\section*{Loss-free reflection from a vibrating surface}

A particle of mass $m$ and kinetic energy $E$ meets a flat surface at an angle $\phi$, measured from the surface normal. The coordinate $z$ points out of the surface. The aim is the share $P_0$ of particles that leave specularly without exchanging energy with the lattice.

The model rests on these premises:
\begin{itemize}
\item The potential depends on $z$ alone, and the particle has no internal excitation.
\item A static well with a flat bottom at energy $-D$ lies in front of a hard wall. Its outer edge is smooth enough to reflect nothing.
\item The wall vibrates with the surface atoms. Its normal displacement $u$ is frozen during one reflection.
\item The vibrations are harmonic, in thermal equilibrium at temperature $T_s$, and have a continuous spectrum.
\end{itemize}

\subsection*{Problem 1: The phase written by the wall}

Find the wave number at the wall and the phase that a displacement $u$ gives to the reflected wave.

\textbf{Predict first.} Which energy sets the wavelength at the wall: the normal energy far away, or the normal energy inside the well?

\textbf{Solution.} A potential that depends on $z$ alone conserves the momentum parallel to the surface. The parallel energy $E\sin^2\phi$ is therefore fixed, and the well adds $D$ to the normal part $E\cos^2\phi$. Inside the well,
\begin{equation}
k_z'=\frac{\sqrt{2m\,(E\cos^2\phi+D)}}{\hbar}.
\end{equation}
Write the wave there as $e^{-ik_z'z}+r\,e^{ik_z'z}$, the first term moving towards the wall. It vanishes at the wall position $z=u$, so
\begin{equation}
r=-e^{-2ik_z'u}=-e^{-iqu},\qquad q=2k_z'.
\end{equation}
The energy inside the well sets the phase.

\textbf{Predict the next step.} The particle slows down again on its way out. Does this remove the influence of $D$?

It does not. The way out crosses a static potential, which adds a phase independent of $u$. The factor $e^{-iqu}$ reaches the outside unchanged.

\subsection*{Problem 2: From a fluctuating phase to a share}

The displacement $u(t)$ fluctuates about zero with variance $\langle u^2\rangle$. Find the share of the reflected wave that keeps its energy.

\textbf{Predict first.} Should you average the intensity $|e^{-iqu}|^2$ or the amplitude $e^{-iqu}$?

\textbf{Solution.} The intensity equals 1 for every $u$. It states that all particles return, but not at which energy. The energy is read from the time dependence of the amplitude. Split the amplitude into its time average and a remainder:
\begin{equation}
e^{-iqu(t)}=\langle e^{-iqu}\rangle+\delta(t),\qquad \langle\delta\rangle=0.
\end{equation}
The constant term leaves the frequency of the wave unchanged. It is the same at every place on the flat surface, so it feeds the specular beam. With a continuous vibrational spectrum, $\delta(t)$ has no sharp component at zero frequency, and it describes particles that exchanged energy.

A sum of independent harmonic modes in thermal equilibrium has a Gaussian distribution of $u$. Hence
\begin{equation}
\langle e^{-iqu}\rangle=\int_{-\infty}^{\infty}\frac{e^{-u^2/2\langle u^2\rangle}}{\sqrt{2\pi\langle u^2\rangle}}\,e^{-iqu}\,du
=e^{-q^2\langle u^2\rangle/2}.
\end{equation}
The share is the squared modulus of this amplitude:
\begin{equation}
P_0=e^{-2W},\qquad 2W=q^2\langle u^2\rangle=4k_z'^2\langle u^2\rangle.
\end{equation}

\textbf{Predict the next step.} The factor $k_z'^2$ is known. What must the lattice supply, and how should it grow with temperature when the modes are classical?

\subsection*{Problem 3: The displacement in the Debye model}

Let $M$ be the mass of the vibrating surface unit. Its normal motion has the normalized Debye weight $g(\omega)=3\omega^2/\omega_D^3$ for $0<\omega<\omega_D$, and the surface Debye temperature is defined by $k_B\Theta=\hbar\omega_D$. Find $\langle u^2\rangle$ at high temperature and its first correction.

\textbf{Solution.} For one harmonic mode, half of the mean energy is potential energy. With the mean thermal occupation $\bar n$,
\begin{equation}
\frac12M\omega^2\langle u^2\rangle_\omega=\frac12\hbar\omega\left(\bar n+\frac12\right)
\;\Rightarrow\;
\langle u^2\rangle_\omega=\frac{\hbar}{2M\omega}\coth\frac{\hbar\omega}{2k_BT_s}.
\end{equation}
For small $x$, $\coth x=1/x+x/3+\dots$. The first term gives $k_BT_s/(M\omega^2)$, which is linear in temperature. Weighted with $g(\omega)$, it becomes
\begin{equation}
\langle u^2\rangle=\int_0^{\omega_D}\frac{3\omega^2}{\omega_D^3}\,\frac{k_BT_s}{M\omega^2}\,d\omega
=\frac{3k_BT_s}{M\omega_D^2}=\frac{3\hbar^2T_s}{Mk_B\Theta^2}.
\end{equation}

\textbf{Predict the next step.} Will the term $x/3$ raise or lower this value?

It is positive, so it raises the value. It contributes $\hbar^2/(12Mk_BT_s)$ for every $\omega$, and the weight $g$ integrates to 1. Relative to the leading term, the displacement is multiplied by
\begin{equation}
F=1+\frac{1}{36}\left(\frac{\Theta}{T_s}\right)^2+\dots
\end{equation}
Without expansion, the factor is
\begin{equation}
F=\int_0^1\frac{ys}{2}\coth\frac{ys}{2}\,ds,\qquad y=\frac{\Theta}{T_s}.
\end{equation}
The high-temperature model sets $F=1$.

\subsection*{Problem 4: Assemble the result}

Combine the three pieces.

\textbf{Predict first.} Planck's constant appears in both $k_z'^2$ and $\langle u^2\rangle$. Will it survive in the product?

\textbf{Solution.} Insert the wave number and the displacement into $2W=4k_z'^2\langle u^2\rangle$:
\begin{equation}
2W=4\,\frac{2m(E\cos^2\phi+D)}{\hbar^2}\,\frac{3\hbar^2T_s}{Mk_B\Theta^2}.
\end{equation}
The factors $\hbar^2$ cancel when the result is expressed through $\Theta$, and
\begin{equation}
\boxed{P_0=e^{-2W},\qquad 2W=\frac{24\,m\,(E\cos^2\phi+D)\,T_s}{M\,k_B\,\Theta^2}}
\end{equation}
The term $D$ is the Beeby correction. At grazing incidence, where $\cos\phi\to0$, the exponent tends to a finite value set by $D$. With $D=0$ it would vanish there.

\subsection*{Problem 5: Separate the well from the lattice}

Two loss-free shares are known at the same $T_s$, for normal energies $X_1$ and $X_2$, where $X=E\cos^2\phi$. Define $L_i=-\ln P_0(X_i)$. Find $D$ and $\Theta$ for known $m$ and $M$.

\textbf{Predict first.} If $L$ is plotted against $X$, which feature of the line contains $D$ alone?

\textbf{Solution.} The result has the form $L=B(X+D)$ with $B=24mT_s/(Mk_B\Theta^2)$. The line crosses $L=0$ at $X=-D$, so this intercept contains $D$ alone. Eliminating $B$ gives
\begin{equation}
D=\frac{L_1X_2-L_2X_1}{L_2-L_1}.
\end{equation}
The slope then gives the Debye temperature:
\begin{equation}
\Theta=\sqrt{\frac{24\,m\,T_s\,(X_2-X_1)}{M\,k_B\,(L_2-L_1)}}.
\end{equation}

\subsection*{Problem 6: H$_2$ on hydrogen-terminated Si(111)}

A beam of H$_2$ with $E=80$ meV arrives at $\phi=60^\circ$ on hydrogen-terminated Si(111) at $T_s=500$ K. Find the loss-free share, the effect of the well, and the effect of the high-temperature step.

Use these data:
\begin{itemize}
\item The atomic masses are 1.008 amu for H and 28.085 amu for Si. The molecule is treated as a structureless particle with the mass of two H atoms.
\item Each surface Si atom and its H atom are assumed to move as one rigid unit, so $M=29.09$ amu.
\item The well depth is assumed to be $D=30$ meV.
\item The bulk Debye temperature of Si is 645 K (compiled value, Råsander 2015). The ratio of the surface to the bulk Debye temperature is assumed to be 0.7.
\end{itemize}

\textbf{Predict first.} By what factor does the well multiply the exponent? The masses and temperatures are not needed for this.

\textbf{Solution.} The normal energy is $E\cos^2\phi=20$ meV far away and 50 meV inside the well. The well therefore multiplies the exponent by 2.50.

The surface Debye temperature of the model is $\Theta=451.5$ K. The two factors of the exponent are
\begin{equation}
k_z'=69.4\ \mathrm{nm^{-1}},\qquad
\sqrt{\langle u^2\rangle}=11.1\ \mathrm{pm}.
\end{equation}
They give
\begin{equation}
2W=2.37,\qquad P_0=e^{-2W}=0.0938.
\end{equation}
With $D=0$ and all else unchanged, the share would be 0.388. The well lowers the loss-free share because the molecule strikes the wall with a shorter wavelength, and the same displacement then produces a larger phase.

The angle of incidence $\phi$ is varied from normal to grazing in the plot of $P_0$ with and without the well, at fixed $E=80$ meV, $T_s=500$ K and $\Theta=451.5$ K, with $D=30$ meV for the well. Both shares rise towards grazing incidence, but only the one without the well reaches 1. With the well, the share stops at 0.242, because $D$ keeps the exponent finite.

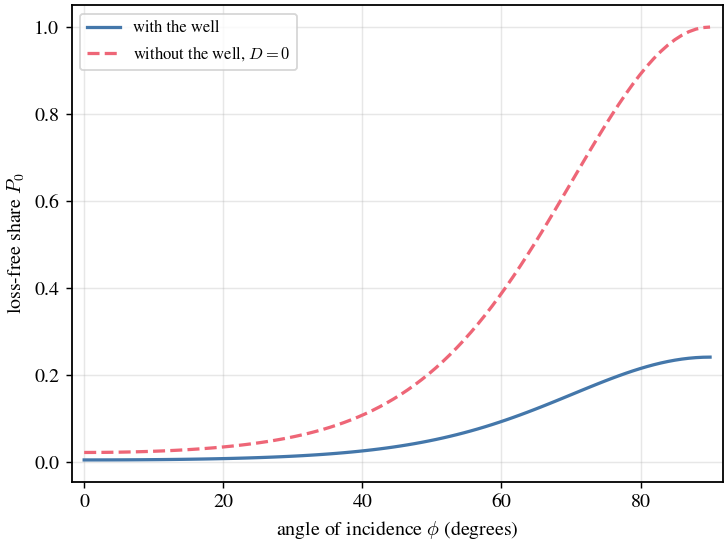

\textbf{Predict the last step.} Does the full Debye integral raise or lower $P_0$?

Here $\Theta/T_s=0.903$, and the integral for $F$ gives 1.022. The exponent grows by this factor, and the share falls to 0.0889.

In the high-temperature model, the share of molecules that exchange energy with the lattice is $1-P_0=0.906$. These shares belong to the model with its assumed well depth, Debye temperature ratio and rigid surface unit.